# Non-uniform scaling of exchange and the two-dimensional limit

## Premises and claims

I use Hartree atomic units and write $\mathbf r=(x,\mathbf R)$ with $\mathbf R=(y,z)$. For $\gamma>0$ I define scaled densities that conserve the electron number $N$:

$$n^x_\gamma=\gamma\,n(\gamma x,y,z),\qquad n^z_\gamma=\gamma\,n(x,y,\gamma z),$$

$$n^{xy}_{\gamma\gamma}=\gamma^2n(\gamma x,\gamma y,z),\qquad n_\gamma=\gamma^3n(\gamma\mathbf r).$$

The exchange energy is the Fock integral of the occupied Kohn–Sham orbitals,

$$E_{\rm x}[n]=-\frac12\sum_\sigma\iint\frac{|\rho_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad \rho_\sigma=\sum_j\phi_{j\sigma}(\mathbf r)\phi^*_{j\sigma}(\mathbf r'),\tag{1}$$

so I need the orbitals of each scaled density. If the $\phi_{j\sigma}$ are the lowest states in a potential $v(\mathbf r)$, then $\gamma^{3/2}\phi_{j\sigma}(\gamma\mathbf r)$ are the lowest states in $\gamma^2v(\gamma\mathbf r)$. Uniform scaling therefore carries over to the orbitals.

For scaling along $x$ I assume a single subband: $v=v_\perp(x)+v_\parallel(\mathbf R)$, and every occupied orbital is $\chi(x)\psi_{j\sigma}(\mathbf R)$, with $\chi$ the normalised ground state of $v_\perp$. Replacing $v_\perp(x)$ by $\gamma^2v_\perp(\gamma x)$ turns $\chi$ into $\gamma^{1/2}\chi(\gamma x)$ and multiplies the transverse excitation energies by $\gamma^2$. For $\gamma\ge1$ the same in-plane states thus stay occupied. I write $h=|\chi|^2$ for the profile and $\rho_{2\sigma}$ for the density matrix of the $\psi_{j\sigma}$.

I work with two model systems.

- **The Gaussian** is one electron with $n=\pi^{-3/2}b^{-3}e^{-r^2/b^2}$. Each scaled form is the ground-state density of an anisotropic oscillator, so the product form holds for every $\gamma>0$. Since $|\rho|^2=n(\mathbf r)n(\mathbf r')$, its exchange energy is minus its Hartree energy $U$.
- **The sheet** has spin-unpolarised plane waves filling a disc of radius $k_F$. Its areal density is $n_2=k_F^2/2\pi=1/(\pi r_s^2)$, so $k_F=\sqrt2/r_s$. Its energies are taken per electron.

A generalised gradient approximation (GGA) has the form

$$E^{\rm GGA}_{\rm x}=-\frac{3}{4\pi}\int n\,k\,F_{\rm x}(s)\,d^3r,\qquad k=\Big(\frac{6\pi^2n}{\nu}\Big)^{1/3},\qquad s=\frac{|\nabla n|}{2kn},\tag{2}$$

with $\nu=1$ for full spin polarisation and $\nu=2$ for none. The local density approximation (LDA) is $F_{\rm x}=1$. I assume that $F_{\rm x}$ is bounded and non-negative, and that $A=\lim_{s\to\infty}s^{1/2}F_{\rm x}(s)$ exists, with $A=\infty$ allowed.

I prove three claims.

**Claim 1.** As $\gamma\to\infty$, $E_{\rm x}[n^x_\gamma]$ tends to the two-dimensional exchange energy

$$E^{\rm 2D}_{\rm x}=-\frac12\sum_\sigma\iint\frac{|\rho_{2\sigma}(\mathbf R,\mathbf R')|^2}{|\mathbf R-\mathbf R'|}\,d^2R\,d^2R',\tag{3}$$

which I assume finite in general and evaluate for both models.

**Claim 2.** $E_{\rm x}[n^{xy}_{\gamma\gamma}]=\gamma E_{\rm x}[n^z_{1/\gamma}]$.

**Claim 3.** Let $n$ be a differentiable density with a finite LDA energy, with $\partial_xn\ne0$ almost everywhere, and with a finite integral $\int n^2|\partial_xn|^{-1/2}d^3r$. Then for $n^x_\gamma$ the LDA diverges as $\gamma^{1/3}$, and a GGA stays finite if and only if $A$ is finite, that is, if $F_{\rm x}$ falls at least as fast as $s^{-1/2}$.

## Route 1: rescaled coordinates in real space

### One axis

I insert the scaled orbitals into (1) and take $\gamma x$ and $\gamma x'$ as new variables. The Jacobians cancel the normalisation factors:

$$E_{\rm x}[n^x_\gamma]=-\frac12\sum_\sigma\iint\frac{h(x)h(x')\,|\rho_{2\sigma}(\mathbf R,\mathbf R')|^2}{\sqrt{(x-x')^2/\gamma^2+|\mathbf R-\mathbf R'|^2}}\,d^3r\,d^3r'.\tag{4}$$

The integrand is non-negative and grows with $\gamma$. By monotone convergence I may take the limit inside, where each profile integrates to one and (3) remains. The energy thus descends monotonically to a limit that is independent of $h$.

For finite $N$ the same substitution gives a bound without separability. The Cauchy–Schwarz inequality gives $\sum_\sigma|\rho_\sigma|^2\le n(\mathbf r)n(\mathbf r')$, hence $|E_{\rm x}|\le U$. Rescaling $U$ and dropping $(x-x')^2/\gamma^2$ from its denominator, I get

$$|E_{\rm x}[n^x_\gamma]|\le\frac12\iint\frac{\bar n(\mathbf R)\,\bar n(\mathbf R')}{|\mathbf R-\mathbf R'|}\,d^2R\,d^2R',\qquad \bar n=\int n\,dx.\tag{5}$$

For the Gaussian, (4) is an average over the separation $\mathbf r-\mathbf r'$, which is normally distributed with variance $b^2$ in each direction. Its length $\ell$ and its direction cosine $\mu$ along $x$ are independent, $|\mu|$ is uniform on $[0,1]$, and $\langle1/\ell\rangle=\sqrt{2/\pi}/b$. With $\lambda=1-\gamma^{-2}$ the denominator is $\ell\sqrt{1-\lambda\mu^2}$, so

$$E_{\rm x}[n^x_\gamma]=-\frac{\Phi(\gamma)}{\sqrt{2\pi}\,b},\qquad \Phi(\gamma)=\int_0^1\frac{d\mu}{\sqrt{1-\lambda\mu^2}}.\tag{6}$$

The integral is an inverse sine for $\lambda>0$ and an inverse hyperbolic sine for $\lambda<0$. In terms of $\gamma$, $\Phi(1)=1$ and

$$\Phi=\frac{\gamma\arccos(1/\gamma)}{\sqrt{\gamma^2-1}}\quad(\gamma>1),\qquad \Phi=\frac{\gamma\operatorname{arcosh}(1/\gamma)}{\sqrt{1-\gamma^2}}\quad(\gamma<1).\tag{7}$$

At large $\gamma$, $\Phi=\pi/2-1/\gamma+O(\gamma^{-2})$, and the limit is $E^{\rm 2D}_{\rm x}=-\sqrt{\pi/8}/b$.

For the sheet, summing plane waves over the Fermi disc gives $\rho_{2\sigma}=k_FJ_1(k_FD)/(2\pi D)$ at in-plane separation $D$. I put this into (3) for both spins and use the Weber–Schafheitlin integral $\int_0^\infty J_1(t)^2t^{-2}dt=4/(3\pi)$:

$$\frac{E^{\rm 2D}_{\rm x}}{N}=-\frac{2\pi}{n_2}\int_0^\infty\rho_{2\sigma}^2\,dD=-\frac{4k_F}{3\pi}=-\frac{4\sqrt2}{3\pi r_s}.\tag{8}$$

This is −0.6002$/r_s$ hartree per electron.

### Two axes

Let $\eta=n^z_{1/\gamma}=\gamma^{-1}n(x,y,z/\gamma)$. Scaling it uniformly gives $\eta_\gamma=\gamma^2n(\gamma x,\gamma y,z)=n^{xy}_{\gamma\gamma}$. The density matrix of $\eta_\gamma$ is $\gamma^3\rho_\sigma(\gamma\mathbf r,\gamma\mathbf r')$, where $\rho_\sigma$ belongs to $\eta$. In (1) its square supplies $\gamma^6$, the volume elements $\gamma^{-6}$ and the Coulomb kernel $\gamma$. Hence $E_{\rm x}[\eta_\gamma]=\gamma E_{\rm x}[\eta]$, which is claim 2.

The Gaussian is isotropic, so (7) applies along $z$ too, and for $\gamma>1$

$$E_{\rm x}[n^{xy}_{\gamma\gamma}]=-\frac{\gamma\,\Phi(1/\gamma)}{\sqrt{2\pi}\,b}=-\frac{1}{\sqrt{2\pi}\,b}\,\frac{\gamma\operatorname{arcosh}\gamma}{\sqrt{\gamma^2-1}}.\tag{9}$$

Squeezing it onto a line therefore makes the energy diverge as $-\ln(2\gamma)/(\sqrt{2\pi}\,b)$.

### LDA and GGA

With $\gamma x$ as variable in (2), $n\,d^3r$ is unchanged, $k$ gains a factor $\gamma^{1/3}$, and the reduced gradient becomes

$$s_\gamma=\gamma^{2/3}\tau_\gamma,\qquad \tau_\gamma=\frac{\sqrt{(\partial_xn)^2+\gamma^{-2}|\nabla_{\mathbf R}n|^2}}{2kn},$$

where $n$ and $k$ are unscaled. Setting $F_{\rm x}=1$ gives $E^{\rm LDA}_{\rm x}[n^x_\gamma]=\gamma^{1/3}E^{\rm LDA}_{\rm x}[n]$. For general $F_{\rm x}$ I substitute $\gamma^{1/3}=(s_\gamma/\tau_\gamma)^{1/2}$:

$$E^{\rm GGA}_{\rm x}[n^x_\gamma]=-\frac{3}{4\pi}\int nk\,\tau_\gamma^{-1/2}\Big[s_\gamma^{1/2}F_{\rm x}(s_\gamma)\Big]d^3r.$$

By the premises of claim 3, $\partial_xn\ne0$ almost everywhere, so that $s_\gamma\to\infty$ and the bracket tends to $A$. By the same premises,

$$M=\frac{3}{4\pi}\int nk\,\tau_\infty^{-1/2}d^3r=\frac{3\sqrt3}{2\sqrt\nu}\int\frac{n^2}{|\partial_xn|^{1/2}}\,d^3r\tag{10}$$

is finite. If $A$ is finite the bracket is bounded, and $\tau_\gamma\ge\tau_\infty$, so dominated convergence gives

$$\lim_{\gamma\to\infty}E^{\rm GGA}_{\rm x}[n^x_\gamma]=-AM.\tag{11}$$

If $A=\infty$, Fatou's lemma sends the energy to $-\infty$. This proves claim 3.

For the Gaussian, $|\partial_xn|=2|x|n/b^2$. Using $\int_{-\infty}^\infty|x|^{-1/2}e^{-cx^2}dx=\Gamma(1/4)\,c^{-1/4}$, I find

$$M=\frac mb,\qquad m=\Big(\frac32\Big)^{1/4}\frac{\Gamma(1/4)}{\pi^{5/4}}.\tag{12}$$

For a sheet with the Gaussian profile $h=e^{-x^2/b^2}/(\sqrt\pi\,b)$, the same integral gives $M/N=3m/(2\sqrt2\,r_s)$.

## Route 2: Fourier components and moments of $s$

### One axis

I expand the Coulomb kernel in plane waves, which turns (1) into

$$E_{\rm x}=-\frac12\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,S(\mathbf q),\qquad S=\sum_{\sigma,i,j}\big|\langle\phi_{i\sigma}|e^{-i\mathbf q\cdot\mathbf r}|\phi_{j\sigma}\rangle\big|^2.\tag{13}$$

I write $\mathbf q=(q_x,\mathbf Q)$ and mark Fourier transforms with a tilde. For the scaled product orbitals $S=|\tilde h(q_x/\gamma)|^2S_2(\mathbf Q)$, where $S_2$ is the same sum formed from the $\psi_{j\sigma}$. Substituting $q_x=Qt$ gives

$$E_{\rm x}[n^x_\gamma]=-\frac12\int\frac{d^2Q}{(2\pi)^2}\,\frac{2\pi}{Q}\,S_2(\mathbf Q)\,G(Q/\gamma),\qquad G(K)=\frac1\pi\int_{-\infty}^\infty\frac{|\tilde h(Kt)|^2}{1+t^2}\,dt.\tag{14}$$

Because $h$ is non-negative and normalised, $\tilde h$ is continuous with $|\tilde h|\le\tilde h(0)=1$. Thus $0\le G\le1$, and $G(Q/\gamma)\to1$ at each $Q$. Dominated convergence lets me replace $G$ by one in the limit. Since $2\pi/Q$ is the two-dimensional transform of $1/R$, the remaining integral is (3), which proves claim 1.

For the Gaussian, $|\tilde h(q)|^2=e^{-b^2q^2/2}$ and $S_2=e^{-b^2Q^2/2}$. I integrate over $Q$ first and then set $w=t/\sqrt{1+t^2/\gamma^2}$:

$$-\sqrt{2\pi}\,b\,E_{\rm x}[n^x_\gamma]=\int_0^\infty\frac{dt}{(1+t^2)\sqrt{1+t^2/\gamma^2}}=\int_0^\gamma\frac{dw}{1+(1-\gamma^{-2})w^2}.$$

For $\gamma>1$ this equals $\gamma\arctan\sqrt{\gamma^2-1}/\sqrt{\gamma^2-1}$, which tends to $\pi/2$. For $\gamma<1$ it equals $\gamma\operatorname{artanh}\sqrt{1-\gamma^2}/\sqrt{1-\gamma^2}$. Both agree with (7).

For the sheet, a matrix element in $S_2$ is one when two occupied wave vectors differ by $\mathbf Q$, and zero otherwise. So $S_2/N$ is the fractional overlap of two Fermi discs whose centres are $Q$ apart. With $\xi=Q/2k_F$, the two circular segments give

$$\frac{S_2}{N}=\frac2\pi\Big(\arccos\xi-\xi\sqrt{1-\xi^2}\Big)\qquad(\xi\le1),$$

and the overlap vanishes for $\xi>1$. The two terms in the bracket integrate over $[0,1]$ to $1$ and $1/3$, so

$$\frac{E^{\rm 2D}_{\rm x}}{N}=-\frac12\int_0^{2k_F}\frac{S_2}{N}\,dQ=-\frac{2k_F}{\pi}\Big(1-\frac13\Big)=-\frac{4\sqrt2}{3\pi r_s}.$$

### Two axes

The transform of $n^{xy}_{\gamma\gamma}$ is $\tilde n(q_x/\gamma,q_y/\gamma,q_z)$, and that of $n^z_{1/\gamma}$ is $\tilde n(q_x,q_y,\gamma q_z)$. The first is the second evaluated at $\mathbf q/\gamma$, so the two densities differ by a uniform scaling. Their orbitals then differ in the same way, and $S(\mathbf q)$ of the second becomes $S(\mathbf q/\gamma)$ for the first. The measure $d^3q/q^2$ in (13) is homogeneous of degree one, which supplies the factor $\gamma$ of claim 2.

### LDA and GGA

I first compute the energy for pure powers $F_{\rm x}=s^{-p}$ and then enclose a general $F_{\rm x}$ between powers. For the flattened Gaussian I set $\mathbf u=(\gamma x,y,z)/b$, with direction cosine $\mu$ along $x$, and $\kappa=(6\sqrt\pi)^{1/3}$. Then $n\,d^3r=\pi^{-3/2}e^{-u^2}d^3u$ and

$$k=\frac{\kappa\gamma^{1/3}}{b}e^{-u^2/3},\qquad s=\frac{\gamma^{2/3}}{\kappa}\,u\,e^{u^2/3}\sqrt{\mu^2+\frac{1-\mu^2}{\gamma^2}}.\tag{15}$$

For $0\le p<1$ the moments $M_p=\frac{3}{4\pi}\int nk\,s^{-p}d^3r$ factor into a radial gamma integral and an angular integral:

$$M_p=c_p\,\gamma^{(1-2p)/3}\int_0^1\Big[\mu^2+\frac{1-\mu^2}{\gamma^2}\Big]^{-p/2}d\mu,$$

$$c_p=\frac{3\kappa^{1+p}}{2\pi^{3/2}b}\,\Gamma\Big(\frac{3-p}{2}\Big)\Big(\frac{3}{4+p}\Big)^{(3-p)/2}.\tag{16}$$

The angular integral tends to $1/(1-p)$, and I read off three cases:

- $M_0=c_0\gamma^{1/3}$, which is the LDA divergence.
- $M_{1/2}\to2c_{1/2}$, which equals the $m/b$ of (12).
- $M_{3/4}$ vanishes as $\gamma^{-1/6}$.

Let $A$ be finite and choose $\epsilon>0$. Beyond some $s_0$ I have $|F_{\rm x}-As^{-1/2}|\le\epsilon s^{-1/2}$. Below $s_0$ the same difference is at most $Bs^{-3/4}$, with $B=s_0^{3/4}\sup F_{\rm x}+As_0^{1/4}$. Integration with the weight $3nk/4\pi$ gives

$$\big|E^{\rm GGA}_{\rm x}+AM_{1/2}\big|\le\epsilon M_{1/2}+BM_{3/4}.$$

Taking $\gamma\to\infty$ and then $\epsilon\to0$ yields the finite limit $-2Ac_{1/2}$, in agreement with (11).

Let $A=\infty$ instead. For any $L>0$ there is an $s_0$ beyond which $F_{\rm x}\ge Ls^{-1/2}$. Then $F_{\rm x}\ge L(s^{-1/2}-s_0^{1/4}s^{-3/4})$ at all $s$, because the right side is negative below $s_0$. Hence $-E^{\rm GGA}_{\rm x}\ge L(M_{1/2}-s_0^{1/4}M_{3/4})$, and this bound tends to $2Lc_{1/2}$. Since $L$ is arbitrary the energy diverges, which completes claim 3.

## Values for the flattened Gaussian

I take the assumed model factor $F_{\rm x}=(1+s^2)^{-1/4}$, for which $A=1$, and integrate (2) numerically using (15). The Fock column follows from (6) and (7), and the LDA column from (16). Each energy entry is $-bE_{\rm x}$ in atomic units.

| $\gamma$ | Fock | LDA | Model GGA |
|---|---|---|---|
| 1 | 0.3989 | 0.3410 | 0.3044 |
| 10 | 0.5897 | 0.7346 | 0.5605 |
| 100 | 0.6227 | 1.5827 | 0.7600 |
| 1000 | 0.6263 | 3.4099 | 0.8658 |
| $\infty$ | 0.6267 | $\infty$ | 0.9593 |

By (11), a factor that decays faster than $s^{-1/2}$ gives the limit zero. To match the Fock limit of the Gaussian I need $A=\sqrt{\pi/8}/m$, which is 0.6532. To match that of the sheet with a Gaussian profile I need $A=16/(9\pi m)$, which is 0.5899. These differ, so no GGA of the assumed class reproduces both limits.

As $\gamma$ grows at fixed $b$, the three plotted values of $-bE_{\rm x}$ for the flattened Gaussian move apart. The Fock curve levels off quickly at the two-dimensional limit 0.6267, while the LDA grows without bound as $\gamma^{1/3}$. The model GGA with $A=1$ stays finite, but it crosses the Fock curve and rises slowly towards its own limit, $m$ = 0.9593.

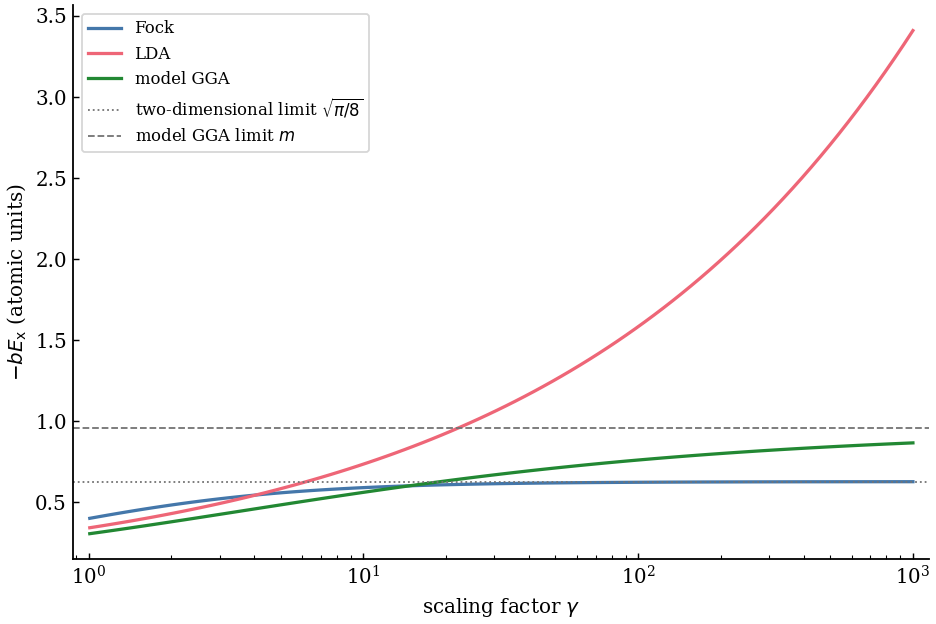

## What each route assumes

**Both routes** take the exchange energy from a Kohn–Sham determinant. For claim 1 they assume a separable potential, a single occupied subband and a finite integral (3). The value (8) further requires a uniform, spin-unpolarised sheet, with $r_s$ defined by the areal density. Claim 2 needs no separability: it holds whenever $n^z_{1/\gamma}$ has a Kohn–Sham determinant with finite exchange energy. Claim 3 is proved for densities that meet its premises and for bounded, non-negative $F_{\rm x}$ for which the limit $A$ exists.

**Route 1** rests on the positivity of the real-space integrand and on the growth of the rescaled kernel with $\gamma$. It takes the Bessel integral as known. Its bound (5) keeps exchange finite for non-separable systems too, provided the scaled densities have Kohn–Sham determinants and the projected density has a finite Coulomb energy. Its treatment of the LDA and GGA covers any differentiable density with a finite LDA energy, with $\partial_xn\ne0$ almost everywhere, and with a finite integral (10).

**Route 2** rests on the factorisation of $S$ and on the bound $|\tilde h|\le1$, and it obtains the sheet value from the geometry of two discs. Its treatment of the LDA and GGA assumes the Gaussian density, for which the moments (16) factor. It therefore proves that a finite $A$ suffices for that density. Since one divergent density is a counterexample, it also proves that a finite $A$ is necessary for any GGA of the assumed class that is to stay finite under one-axis scaling.